# Lower yield stress in the Alexander–Haasen model: the assumption of a fixed plastic rate

## Statement

A crystal deforms by slip on one system. The resolved shear stress is $\tau>0$, the dislocation density is $\rho$, and all dislocations are mobile. The model is

$$\tau=\tau_e+A\sqrt{\rho},\qquad \dot\gamma_p=\rho b v,\qquad v=B\,\tau_e^{\,m}e^{-U/kT},$$

with effective stress $\tau_e>0$, Burgers vector length $b$, plastic shear rate $\dot\gamma_p$ and constants $A,B,m,U>0$.

**Basic result.** If $\dot\gamma_p$ is held at the value $\dot\gamma$ while $\rho$ varies, the smallest flow stress is

$$\tau_L=\frac{m+2}{m}\,\tau_{e0},\qquad \tau_{e0}=\left[\frac{m^2A^2\dot\gamma}{4bB}\right]^{1/(m+2)}\exp\!\left[\frac{U}{(m+2)kT}\right].$$

Hence $\tau_e=m\tau_L/(m+2)$ at the minimum, and $\tau_L\propto\dot\gamma^{1/(m+2)}\exp[U/((m+2)kT)]$.

**The assumption.** A test with a constant drive fixes the total shear rate, which is the sum of plastic and elastic parts. The basic result sets the elastic part to zero along the whole flow curve.

**The correction.** Let $S$ be the combined elastic stiffness of crystal and load train, and let dislocations multiply as $\dot\rho=K\rho v\tau_e$ with constant $K>0$. The correction is governed by

$$\varepsilon=\frac{K m^2A^2}{4Sb}.$$

Once the start-up transient has decayed, the recorded stress minimum lies at

$$\frac{\rho_*}{\rho_0}=1+\frac{\varepsilon}{m}+O(\varepsilon^2),\qquad
\frac{\tau_{e*}}{\tau_*}=\frac{m}{m+2}\left[1-\frac{\varepsilon}{m^2}+O(\varepsilon^2)\right],$$

$$\frac{\tau_*}{\tau_L}=1+\frac{\varepsilon^2}{4m^3}+O(\varepsilon^3),$$

where $\rho_0$ is the density at the minimum of the basic result. The density and the division of the stress change in first order, the lower yield stress in second order. Since $\varepsilon$ contains neither $\dot\gamma$ nor $U$, the scaling law survives when $A,K,S,b$ and $m$ are constant.

**Size.** For a model III–V semiconductor crystal at 500 °C, with the assumed parameters listed below, $\varepsilon=$ 0.0121. The leading correction raises the lower yield stress by 0.0011 %, and the density at the minimum by 0.81 %.

## Proof of the basic result

At fixed plastic rate the density is a function of the effective stress:

$$\rho=\frac{\dot\gamma\,e^{U/kT}}{bB\,\tau_e^{\,m}}.$$

Inserting it gives

$$\tau(\tau_e)=\tau_e+C\tau_e^{-m/2},\qquad C=A\sqrt{\frac{\dot\gamma}{bB}}\;e^{U/2kT}.$$

The derivative is $1-(m/2)C\tau_e^{-m/2-1}$. It is negative below its single zero and positive above it, so the zero is the global minimum. There

$$\tau_{e0}^{(m+2)/2}=\frac{m}{2}C,\qquad A\sqrt{\rho_0}=\frac{2}{m}\tau_{e0}.$$

The first equation gives the stated $\tau_{e0}$. The second gives $\tau_L=\tau_{e0}(1+2/m)$ and

$$\rho_0=\frac{4\tau_{e0}^2}{m^2A^2}.$$

## Where the assumption enters

Let $\dot\gamma$ now denote the imposed total rate, expressed as resolved shear. With crystal shear modulus $G$ and load-train stiffness $S_M$, referred to the same shear strain,

$$\dot\gamma=\dot\gamma_p+\frac{\dot\tau}{G}+\frac{\dot\tau}{S_M},$$

so that

$$\dot\tau=S(\dot\gamma-\dot\gamma_p),\qquad \frac1S=\frac1G+\frac1{S_M}.$$

At a recorded stress minimum $\dot\tau=0$, and therefore $\dot\gamma_p=\dot\gamma$. The constraint of the basic result is thus satisfied at that instant. It is not satisfied just before or just after, and the basic derivation needs it there too, because it differentiates along the constraint. The assumption enters through this derivative.

The missing information is how fast $\rho$ moves while $\tau$ relaxes. The multiplication law supplies it. Dividing $\dot\rho=K\rho v\tau_e$ by $\dot\gamma_p=\rho bv$ gives $d\rho/d\gamma_p=K\tau_e/b$, and hence

$$\frac{d\tau}{d\rho}=\frac{Sb}{K\tau_e}\,\frac{\dot\gamma-\dot\gamma_p}{\dot\gamma_p}.$$

Introduce the scaled quantities

$$r=\frac{\rho}{\rho_0},\qquad x=\frac{\tau_e}{\tau_{e0}},\qquad s=\frac{\tau}{\tau_{e0}}=x+\frac2m\sqrt r.$$

Then $\dot\gamma_p/\dot\gamma=r x^m$, and the path of the test obeys

$$\varepsilon\,r x^{m+1}\frac{ds}{dr}=1-r x^m,\qquad \varepsilon=\frac{K\tau_{e0}^2}{Sb\rho_0}. \tag{1}$$

Inserting $\rho_0$ turns this $\varepsilon$ into $Km^2A^2/(4Sb)$, and $\tau_{e0}$ cancels.

The parameter is a ratio of two strains. The elastic strain belonging to the effective stress is $\tau_{e0}/S$. The plastic strain that adds a density $\rho_0$ at this effective stress is $b\rho_0/(K\tau_{e0})$. Their quotient is $\varepsilon$. The assumption of the basic result is the limit $\varepsilon\to0$, in which equation (1) reduces to $r x^m=1$.

## A bound without expansion

The flow curve at fixed plastic rate has $x=\xi(r)=r^{-1/m}$ and the scaled stress

$$\sigma(r)=r^{-1/m}+\frac2m\sqrt r,\qquad
\sigma'(r)=\frac{1}{m\sqrt r}\left[1-r^{-(1/m+1/2)}\right].$$

It falls for $r<1$ and rises for $r>1$, so $\sigma(1)=(m+2)/m$ is its global minimum.

A recorded minimum has $ds/dr=0$. By equation (1) it lies on the flow curve, so its stress is $\sigma(r_*)\ge\sigma(1)$. Finite stiffness therefore cannot lower the recorded minimum below $\tau_L$.

The side on which it lies follows from one more derivative of equation (1). At a point with $ds/dr=0$,

$$\varepsilon r x^{m+1}\frac{d^2s}{dr^2}=-\left.\frac{\partial(rx^m)}{\partial r}\right|_{s}=x^{m-1}\left(\sqrt r-x\right),$$

because $\partial x/\partial r|_s=-1/(m\sqrt r)$. With $x=r^{-1/m}$ the right side is positive for $r>1$ and negative for $r<1$. A minimum with positive curvature lies at $r_*>1$, and a maximum with negative curvature, the upper yield point, lies at $r<1$. These statements hold for any $\varepsilon>0$.

## First correction

For small $\varepsilon$, seek the branch of equation (1) that has an expansion in powers of $\varepsilon$:

$$s=\sigma+\varepsilon s_1+O(\varepsilon^2),\qquad x=\xi+\varepsilon s_1+O(\varepsilon^2).$$

Both expansions share $s_1$ because $s-x$ depends on $r$ alone. The terms of first order in equation (1) are

$$r\xi^{m+1}\sigma'=-m r\xi^{m-1}s_1,$$

and therefore

$$s_1=-\frac{\xi^2\sigma'}{m}.$$

Where the flow curve falls, $s_1>0$: the recorded stress lags above it to first order. Where the curve rises, the recorded stress lies below it.

Now locate the minimum. Since $\sigma'(1)=0$ and $\xi(1)=1$,

$$s_1'(1)=-\frac{\sigma''(1)}{m},\qquad \sigma''(1)=\frac{m+2}{2m^2}.$$

With $r_*=1+\delta$, the condition $ds/dr=0$ becomes $\sigma''(1)\delta+\varepsilon s_1'(1)=0$ to first order. The curvature cancels, leaving

$$\delta=\frac{\varepsilon}{m}.$$

The recorded minimum lies on the flow curve, so its stress follows without the second-order term of $s$:

$$s_*=\sigma(1+\delta)=\frac{m+2}{m}+\frac12\,\frac{m+2}{2m^2}\,\frac{\varepsilon^2}{m^2}+O(\varepsilon^3).$$

Division by $(m+2)/m$ gives the relative excess $\varepsilon^2/(4m^3)$. The effective stress is $x_*=r_*^{-1/m}=1-\varepsilon/m^2+O(\varepsilon^2)$, which gives the stated ratio $\tau_{e*}/\tau_*$.

The absence of a first-order stress correction can be seen in the two parts of the stress. In units of $\tau_{e0}$, the effective part falls by $\varepsilon/m^2$. The hardening part $(2/m)\sqrt r$ rises by $(2/m)(\delta/2)=\varepsilon/m^2$. The two changes cancel. ∎

## Decay of the start-up transient

The expansion describes one branch, whereas a test starts from its own initial density. Let $y$ be a small difference in $s$ between the test and this branch at the same $r$. Write equation (1) as $\varepsilon\,ds/dr=F(r,x)$ with

$$F=\frac{x^{-(m+1)}}{r}-\frac1x.$$

On the flow curve $\partial F/\partial x=-m/x^2$. To leading order in $\varepsilon$,

$$\frac{dy}{dr}=-\frac{m}{\varepsilon}\,r^{2/m}\,y.$$

Between $r_i<1$ and $r=1$ the difference shrinks by the factor

$$D=\exp\left\{-\frac{m^2}{(m+2)\varepsilon}\left[1-r_i^{(m+2)/m}\right]\right\}.$$

At $r=1$ the remaining difference has the slope $-(m/\varepsilon)y$, which shifts the density at the minimum by an amount of order $y/\varepsilon$. The leading corrections therefore apply for small $\varepsilon$ when the difference is small at some $r_i<1$ and $D$ reduces it, in units of $\tau_{e0}$, far below $\varepsilon^2$ at $r=1$.

## Size in a model crystal at 500 °C

The imposed resolved shear rate is 10⁻⁴ s⁻¹. The velocity constant is written as $B=v_1\tau_1^{-m}$, where $\tau_1$ is a reference stress. The hardening constant is written as $A=\alpha Gb$. All material and load-train parameters in the following table are assumed, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| stress exponent $m$ | 1.5 |
| activation energy $U$ | 1.5 eV |
| velocity prefactor $v_1$ | 300 m/s |
| reference stress $\tau_1$ | 1 MPa |
| Burgers vector length $b$ | 0.4 nm |
| shear modulus $G$ | 30 GPa |
| hardening coefficient $\alpha$ | 0.3 |
| multiplication constant $K$ | 0.005 m/N |
| load-train stiffness $S_M$ | 10 GPa |

The hardening constant is $A=$ 3.60 N/m. In terms of the reference stress,

$$\tau_{e0}=\tau_1\left[\frac{m^2A^2\dot\gamma}{4bv_1\tau_1^2}\,e^{U/kT}\right]^{1/(m+2)}.$$

This gives $\tau_{e0}=$ 2.79 MPa, $\tau_L=$ 6.52 MPa and $\rho_0=$ 1.07 × 10⁸ cm⁻². The effective part of $\tau_L$ is the fraction $m/(m+2)=$ 0.429.

The combined stiffness is $S=$ 7.50 GPa. The elastic strain $\tau_{e0}/S$ is 3.72 × 10⁻⁴, and the multiplication strain $b\rho_0/(K\tau_{e0})$ is 0.0307. Their quotient is $\varepsilon=$ 0.0121.

The next table gives the leading corrections for three load trains. The rigid case has $S=G$, and the last case has an assumed stiffness of 5 GPa. The fourth column is the relative change of $\tau_e/\tau$ at the minimum.

| $S_M$ | $\varepsilon$ | Density change | Change of $\tau_e/\tau$ | Stress change |
|---|---:|---:|---:|---:|
| rigid | 0.00304 | 0.20 % | −0.14 % | 6.8 × 10⁻⁵ % |
| 10 GPa | 0.0121 | 0.81 % | −0.54 % | 0.0011 % |
| 5 GPa | 0.0213 | 1.4 % | −0.94 % | 0.0033 % |

For the load train of 10 GPa the stress change amounts to 71 Pa. Even a rigid load train leaves a correction, because the crystal itself stores elastic strain.

The transient is slowest to decay in the softest case. Starting at $r_i=1/2$, its factor is $D=$ 3.0 × 10⁻¹¹. A stress difference smaller than $\tau_{e0}$ that obeys the linear decay law is reduced to less than one millionth of $\varepsilon^2\tau_{e0}$ at $r=1$.

### Check of the expansion

Equation (1) can be rearranged as a fixed-point relation and iterated from the flow curve:

$$x_{n+1}=\left[r\left(1+\varepsilon x_n\frac{ds_n}{dr}\right)\right]^{-1/m},\qquad s_n=x_n+\frac2m\sqrt r,\qquad x_0=r^{-1/m}.$$

Each step adds one correct order in $\varepsilon$, because the preceding approximation is multiplied by $\varepsilon$ on the right. For the load train of 10 GPa, the minimum of $s_2$ lies at a density 0.827 % above $\rho_0$, compared with 0.810 % from the leading term. The flow curve at this density gives a stress excess of 0.00113 %, compared with 0.00109 %. 

The recorded stress starts above the flow curve, crosses it close to its own minimum and then runs slightly below it; this minimum lies at a density above $\rho_0$, yet its stress is almost the same as $\tau_L$. The recorded stress is drawn from the iterate $s_2$ for $m=$ 1.5 and the load train of 10 GPa, with $K$ raised to 0.04 m/N, and hence $\varepsilon$ to 0.097, to make the shift visible.

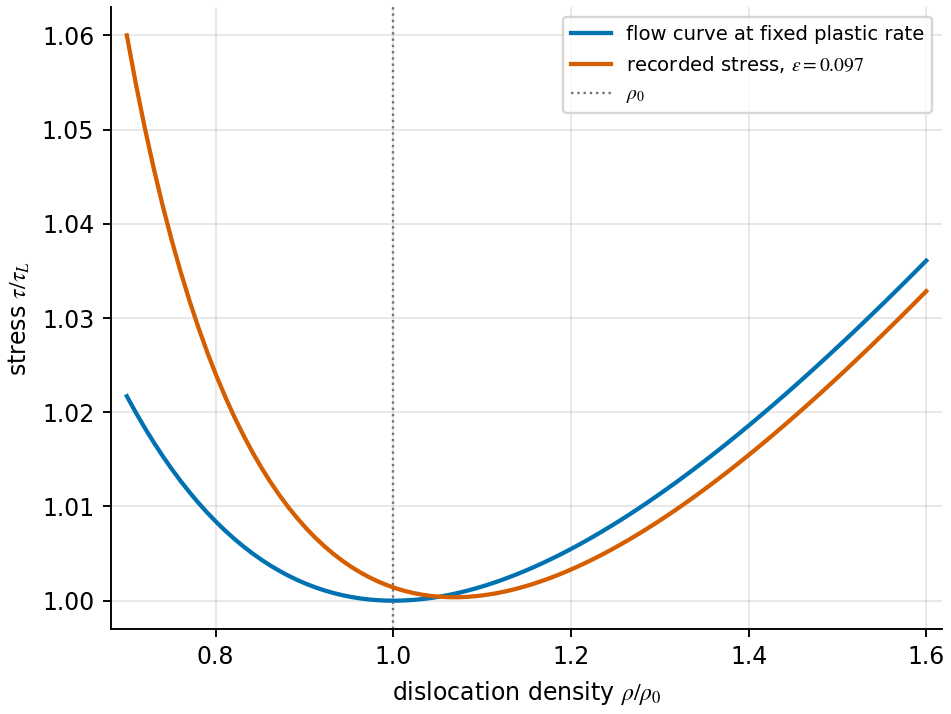

## Consequences for rate, temperature and stiffness

Equation (1) contains $m$ and $\varepsilon$ as its only parameters. Each coefficient in the expansion of $\tau_*/\tau_L$ is therefore a function of $m$ alone. If $A,K,S,b$ and $m$ do not depend on rate or temperature, $\tau_*/\tau_L$ is the same at every rate and temperature, to every order of this expansion. Consequently,

$$\frac{\partial\ln\tau_*}{\partial\ln\dot\gamma}=\frac1{m+2},\qquad
\frac{\partial\ln\tau_*}{\partial(1/kT)}=\frac{U}{m+2},$$

with the first derivative at fixed $T$, the second at fixed $\dot\gamma$, and $B$ and $U$ constant as well. The elastic part of the imposed rate changes the prefactor and leaves both slopes intact.

The density is the more sensitive quantity. If its leading relative shift is to stay below $\eta$, then $\varepsilon/m<\eta$ requires

$$S>\frac{K m A^2}{4b\eta}.$$

For $\eta=$ 1 % the model requires $S>$ 6.08 GPa. With the assumed crystal modulus in series, the load train must have $S_M>$ 7.62 GPa. At this limit the leading stress excess is $\eta^2/(4m)$, or 0.0017 %.